\section*{Appendix: Zinc saturation of GaAs at the Zn$_3$As$_2$ boundary}

\paragraph{Model.}
A crystal consists of $N$ cells of fixed volume. Each holds one As atom, one cation site occupied by Ga or by an ionised acceptor $\mathrm{Zn_{Ga}^-}$, and one valence level that can carry one hole. The model has no conduction electrons, other defects or interactions, so neutrality requires $n$ holes for $n$ zinc atoms. Acceptors and holes are distributed independently, giving the Gibbs energy
\begin{equation}
G=(N-n)g_0+ng_1-2k_BT\ln\binom{N}{n},
\end{equation}
where $g_0$ belongs to a GaAs unit and $g_1$ to a ZnAs unit with its hole. Pure Zn$_3$As$_2$, with $g_2$ per formula unit, is taken as the sole competing phase, and all $g_j$ are independent of pressure. The crystal is in equilibrium with an ideal vapour, $\mu_i=\mu_i^\circ+k_BT\ln p_i$ for $i=\mathrm{Zn},\mathrm{As_4}$, with partial pressures in bar. The gallium chemical potential adjusts to coexistence.

\paragraph{Solution.}
Adding one ZnAs unit raises both $N$ and $n$ by one and multiplies the binomial coefficient by $(N+1)/(n+1)$. For large $n$ its chemical potential is therefore $\mu=g_1+2k_BT\ln x$, with $x=n/N$. The equilibrium condition $\mu=\mu_\mathrm{Zn}+\mu_\mathrm{As_4}/4$ gives
\begin{equation}
x^2=K_1\,p_\mathrm{Zn}\,p_\mathrm{As_4}^{1/4},
\label{eq:zn-inc}
\end{equation}
where $K_j=\exp(-\Delta_j/k_BT)$ and $\Delta_1=g_1-\mu_\mathrm{Zn}^\circ-\mu_\mathrm{As_4}^\circ/4$.

Zn$_3$As$_2$ precipitates once $3\mu_\mathrm{Zn}+\mu_\mathrm{As_4}/2$ reaches $g_2$. With $\Delta_2=g_2-3\mu_\mathrm{Zn}^\circ-\mu_\mathrm{As_4}^\circ/2$, this limits the zinc pressure to
\begin{equation}
p_\mathrm{Zn}^{\max}=K_2^{-1/3}\,p_\mathrm{As_4}^{-1/6}.
\end{equation}
Substitution in Eq.~\eqref{eq:zn-inc} yields
\begin{equation}
x_{\max}=K_1^{1/2}K_2^{-1/6}\,p_\mathrm{As_4}^{1/24},
\label{eq:zn-max}
\end{equation}
valid for any $x_{\max}<1$. The exponent reflects the net reaction
\begin{equation}
\tfrac13\,\mathrm{Zn_3As_2}+\tfrac1{12}\,\mathrm{As_4}\rightleftharpoons\mathrm{Zn_{Ga}^-}+\mathrm{As_{As}}+h^+ ,
\end{equation}
in which $1/12$ of a molecule produces two independently distributed species.

\paragraph{Numbers.}
At $600\,^\circ$C, with assumed values $\Delta_1=0.2$~eV and $\Delta_2=-2.1$~eV, the model gives:
\begin{center}
\begin{tabular}{ccc}
\hline
$p_\mathrm{As_4}$ (bar) & $p_\mathrm{Zn}^{\max}$ (bar) & $x_{\max}$\\
\hline
$1 \times 10^{-6}$ & $9.11 \times 10^{-4}$ & $0.00142$\\
$1 \times 10^{-4}$ & $4.23 \times 10^{-4}$ & $0.00172$\\
$0.01$ & $1.96 \times 10^{-4}$ & $0.00209$\\
\hline
\end{tabular}
\end{center}
Across this range, at a fixed zinc pressure below the boundary, $x$ rises as $p_\mathrm{As_4}^{1/8}$, by a factor of $3.16$. The limiting zinc pressure falls by a factor of $4.64$, so $x_{\max}$ rises by a factor of just $1.47$. These ratios are independent of $\Delta_1$ and $\Delta_2$.

\paragraph{General statement.}
Replace the valence levels by any carrier system with free energy $f(x)$ per cell, keeping the acceptors randomly distributed. Differentiating $G$ at fixed gallium number gives
\begin{equation}
\mu=g_1+k_BT\ln x+f+(1-x)f'.
\end{equation}
On the boundary $\mu=g_2/3+\mu_\mathrm{As_4}/12$. With the reduced hole chemical potential $\eta=f'/k_BT$, the exponent at fixed temperature becomes
\begin{equation}
s=\frac{d\ln x_{\max}}{d\ln p_\mathrm{As_4}}
=\frac{1}{12\left[1+(1-x)\,d\eta/d\ln x\right]}.
\end{equation}
The one-level model has $\eta=\ln[x/(1-x)]$ and recovers $s=1/24$, as in Eq.~\eqref{eq:zn-max}.

For a parabolic valence band with one hole per acceptor, $x\propto\mathcal F_{1/2}(\eta)$, where $\eta$ is measured from the band edge and $\mathcal F_j$ is the Fermi--Dirac integral including the factor $1/\Gamma(j+1)$. For $x\ll1$,
\begin{equation}
s=\frac{1}{12\left[1+\mathcal F_{1/2}(\eta)/\mathcal F_{-1/2}(\eta)\right]}.
\end{equation}
This tends to $1/24$ for nondegenerate holes ($\eta\to-\infty$) and equals $1/27.2$ with the Fermi level at the band edge. If thermally generated carriers instead fix $\eta$, then $s=1/12$. With a parabolic band, the $1/24$ law thus describes dilute, fully ionised, uncompensated zinc in the extrinsic, nondegenerate regime.

The exponent $s$ of the parabolic band, plotted against $\eta$ at fixed temperature and for $x\ll1$, follows the one-level value $1/24$ while the holes are nondegenerate, has dropped to $1/27.2$ at the band edge, and keeps falling as the Fermi level enters the band. Degeneracy thus makes the solubility even less sensitive to the arsenic pressure, whereas thermally generated carriers that fix $\eta$ raise the exponent to the upper line at $1/12$.

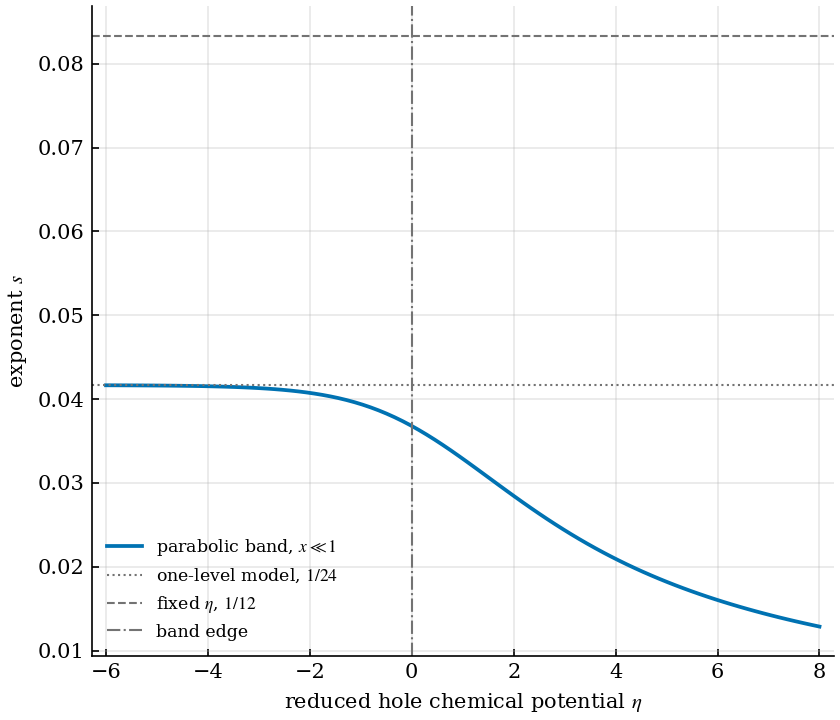

